ION DOSE FROM INTEGRATED PULSE CHARGE: INFERRING THE ELECTRON YIELD

1. Problem

A silicon wafer of exposed area A = 700 cm² is doped from a plasma whose ions are all BF₂⁺. Two classes of negative voltage pulse are interleaved:

- class H, amplitude 1000 V;
- class L, amplitude 500 V.

The plasma source power is set separately for each class. Pulses of one class are identical on every wafer. A gated integrator sums the charge of each class separately. The boron areal density N of each wafer is then measured independently.

The readings below are made for this exercise and rounded as data are.

Wafer | Q_H (C) | Q_L (C) | N (cm⁻²)
A | 0.1514 | 0.0146 | 9.98 × 10¹⁴
B | 0.0168 | 0.1312 | 1.003 × 10¹⁵
C | 0.1009 | 0.0292 | 8.04 × 10¹⁴

Standard errors, also given:

- independent, each boron reading: 1 %;
- independent, each charge reading: 0.3 %;
- common to all values of Q/A: 1 %;
- common to all boron readings: 2 %.

Find the number of secondary electrons per ion for each class, with errors, from wafers A and B. Test the result on wafer C.

2. Premises and signs

- The wafer is a conductor. Its net charge sits on the front face, and the integrator records the current through that face alone.
- Flux and field are uniform over A.
- Plasma electrons do not reach the wafer while a gate is open. Ions do not reach it while the gate is closed.
- Ions are the sole cause of electron emission. Every emitted electron leaves for good.
- Each ion leaves its one boron atom in the wafer, and no other boron enters. Boron areal density therefore equals ion dose.

Current density J is positive from plasma to wafer. The surface field E is positive when it points into the wafer. Γ(t) is the ion flux, γ(t) the number of electrons emitted per arriving ion, and e the positive elementary charge.

3. Charge balance

An arriving ion brings charge +e. Each electron that leaves adds another +e to the wafer. The particle current density is therefore eΓ(1 + γ).

By Gauss's law the surface charge density is σ = −ε₀E. The current passed on to the circuit is the particle current minus the rate at which surface charge builds up:

J = eΓ(1 + γ) − dσ/dt = eΓ(1 + γ) + ε₀ dE/dt. (1)

Integrate over a gate from t₁ to t₂ and multiply by A:

Q = eA ∫Γ(1 + γ)dt + ε₀A[E(t₂) − E(t₁)]. (2)

If the field is the same at both ends of the gate, the last term is zero. Define

N = ∫Γ dt, g = ∫γΓ dt / ∫Γ dt. (3)

Then

Q = eAN(1 + g), N = Q/[eA(1 + g)]. (4)

The weight in g is Γ dt, the number of ions per area arriving in dt. So g is an average over ions. Let ⟨ ⟩ be the average over gate time. Expanding the product of deviations gives

g − ⟨γ⟩ = ⟨(Γ − ⟨Γ⟩)(γ − ⟨γ⟩)⟩/⟨Γ⟩. (5)

The two averages agree when flux and yield are uncorrelated in time.

4. Inversion

Every gate in the data opens and closes at the same field, so (4) holds for each class. Write

C_rk = Q_rk/(eA), u_k = 1/(1 + g_k),

with r the wafer and k the class. The doses of the two classes add:

N_r = C_rH u_H + C_rL u_L. (6)

The unknown yields enter nonlinearly, but their transforms u_k enter linearly. With D = C_AH C_BL − C_AL C_BH, wafers A and B give

u_H = (N_A C_BL − N_B C_AL)/D,
u_L = (N_B C_AH − N_A C_BH)/D. (7)

Inserting the data:

u_H = 0.6648, hence g_H = 1/u_H − 1 = 0.504;
u_L = 0.7723, hence g_L = 1/u_L − 1 = 0.295.

5. Independent errors

Vary (6) to first order. The part of the error on wafer r that the yields must absorb is

ε_r = δN_r − u_H δC_rH − u_L δC_rL. (8)

Let B be the inverse of the matrix C for wafers A and B:

B_HA = C_BL/D, B_HB = −C_AL/D,
B_LA = −C_BH/D, B_LB = C_AH/D.

Then δu_k = Σ_r B_kr ε_r. Since g_k = 1/u_k − 1,

δg_k = −(1 + g_k)² Σ_r B_kr ε_r. (9)

A boron reading that is too high on wafer A lowers g_H: the same charge is then shared among more ions.

Let s_N and s_Q be the independent relative errors of boron and charge readings. The variance of ε_r is

v_r = (s_N N_r)² + s_Q²[(C_rH u_H)² + (C_rL u_L)²]. (10)

The errors on A and B are independent, so

σ_ind(g_k) = (1 + g_k)² √(B_kA² v_A + B_kB² v_B). (11)

The values are 0.018 for class H and 0.015 for class L.

6. Common errors

Multiply all values of Q/A by a factor κ and all boron readings by a factor λ. Equation (7) gives u_k → (λ/κ)u_k, so

1 + g_k → (κ/λ)(1 + g_k). (12)

With relative standard errors s_κ and s_λ, independent of each other, the first-order contribution is

σ_com(g_k) = (1 + g_k)√(s_κ² + s_λ²). (13)

This is 0.034 for class H and 0.029 for class L. Adding independent and common parts in quadrature:

g_H = 0.504 ± 0.038,
g_L = 0.295 ± 0.033.

Relative to g_H itself, a common scale error is multiplied by (1 + g_H)/g_H = 2.98. The yield is what remains after 1 is subtracted from a ratio, and the subtraction does not reduce the error.

The difference of the yields responds differently. By (12) it is multiplied by κ/λ, so its common error is (g_H − g_L)√(s_κ² + s_λ²). Its independent error must keep the shared ε_r. From (9), the coefficient of −ε_r is

K_r = (1 + g_H)² B_Hr − (1 + g_L)² B_Lr, (14)

and the independent variance is K_A² v_A + K_B² v_B. The result is

g_H − g_L = 0.209 ± 0.026.

The difference exceeds three of its standard errors. Within the model, the data separate the two yields.

7. Test on wafer C

Wafer C was not used in (7). Its class doses follow from its charges:

N_CH = C_CH u_H = 5.98 × 10¹⁴ cm⁻²,
N_CL = C_CL u_L = 2.01 × 10¹⁴ cm⁻².

The predicted total is 7.99 × 10¹⁴ cm⁻², against a reading of 8.04 × 10¹⁴ cm⁻². The residual, reading minus prediction, is 4.8 × 10¹² cm⁻².

For its error, define the weights w_r = C_CH B_Hr + C_CL B_Lr. The prediction is w_A N_A + w_B N_B, and

δ(residual) = ε_C − w_A ε_A − w_B ε_B. (15)

The three terms are independent, so

σ_res = √(v_C + w_A² v_A + w_B² v_B) = 1.1 × 10¹³ cm⁻². (16)

The residual is smaller than this standard error, so wafer C is consistent with the inferred yields.

The dose ratio eAN/Q, the number of boron atoms per elementary charge with Q = Q_H + Q_L, is plotted against the class H share of the charge, Q_H/Q. With the yields held at their inferred values, the model is a straight line from u_L = 0.7723 for class L alone to u_H = 0.6648 for class H alone. It passes through wafers A and B by construction, and wafer C, which was not used to fix it, lies slightly above it.

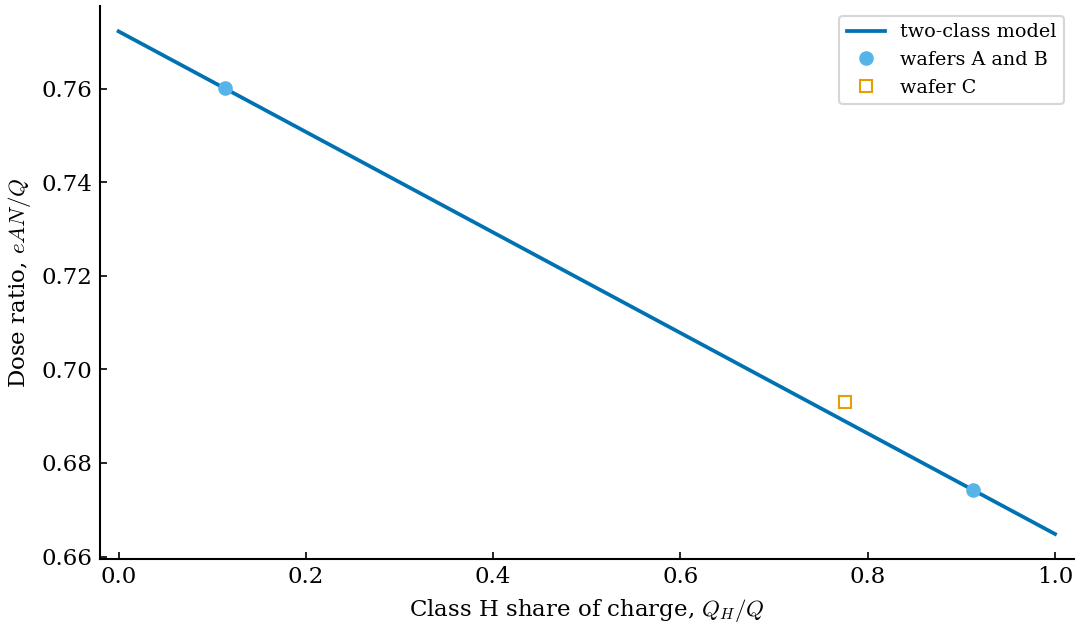

The test has a blind spot. Under the common factors of section 6, prediction and reading are both multiplied by λ, and κ cancels. Agreement on wafer C therefore checks the two-class model but leaves the common scale errors of g_H and g_L untouched.

8. Ion average against clock average

On wafer C the gates of class H were open for a total of 0.1 s and those of class L for 0.1 s. Take the yield as constant within each class. The ion average over the wafer is

g_C = (N_CH g_H + N_CL g_L)/(N_CH + N_CL) = 0.452.

Weighting by open time instead gives

⟨γ⟩ = (T_H g_H + T_L g_L)/(T_H + T_L) = 0.400.

Class H has both the larger flux and the larger yield. The correlation in (5) is positive, and the ion average is the larger one.

Put g_C into (4) with the total charge of wafer C, and the predicted dose of section 7 returns. Put ⟨γ⟩ there, and the result is 8.29 × 10¹⁴ cm⁻². It is too high by the factor (1 + g_C)/(1 + ⟨γ⟩), an excess of 3.7 %.

9. A gate that closes too early

Suppose a class H gate closes while the voltage is still at full amplitude. The field term in (2) then survives. Estimate it with these premises:

- the initial field is zero and the ion flux is steady through the gate;
- the sheath is planar, steady and collisionless, with ions entering at rest;
- electrons contribute no space charge in the sheath.

Let s be the sheath width, U the voltage across it, M the ion mass and v = √(2eU/M) the impact speed. Child's law gives the ion current density and the surface field:

J_i = 4ε₀vU/(9s²), E = 4U/(3s). (17)

Their ratio is

ε₀E/J_i = 3s/v. (18)

At distance x from the sheath edge the ion speed is v(x/s)^(2/3). Integrating dx over this speed from 0 to s gives the transit time 3s/v. The displacement charge thus equals the ion current times one ion transit time.

For a gate of length τ, the dose computed from the uncorrected charge is too high by the fraction

f = (3s/v)/[(1 + g_H)τ]. (19)

Take M = 49 amu, τ = 2 × 10⁻⁵ s and J_i = eN_CH/T_H = 9.58 A/m². Then s = 5.08 mm, the transit time is 2.43 × 10⁻⁷ s, and f = 0.81 %.

10. Setting a dose

For a target of 10¹⁵ cm⁻² with class H pulses alone, (4) requires

Q = eAN(1 + g_H) = 0.169 C.

Use the same integrator and the same area, so that the factor κ is unchanged. It then cancels between calibration and use. The relative error of the delivered dose combines the independent calibration error, the common boron error and the error of the new charge reading:

σ_N/N = √{[σ_ind(g_H)/(1 + g_H)]² + s_λ² + s_Q²} = 2.3 %.

If the electrons were ignored and the pulses stopped at Q = eAN, the wafer would receive the fraction u_H = 0.665 of the target.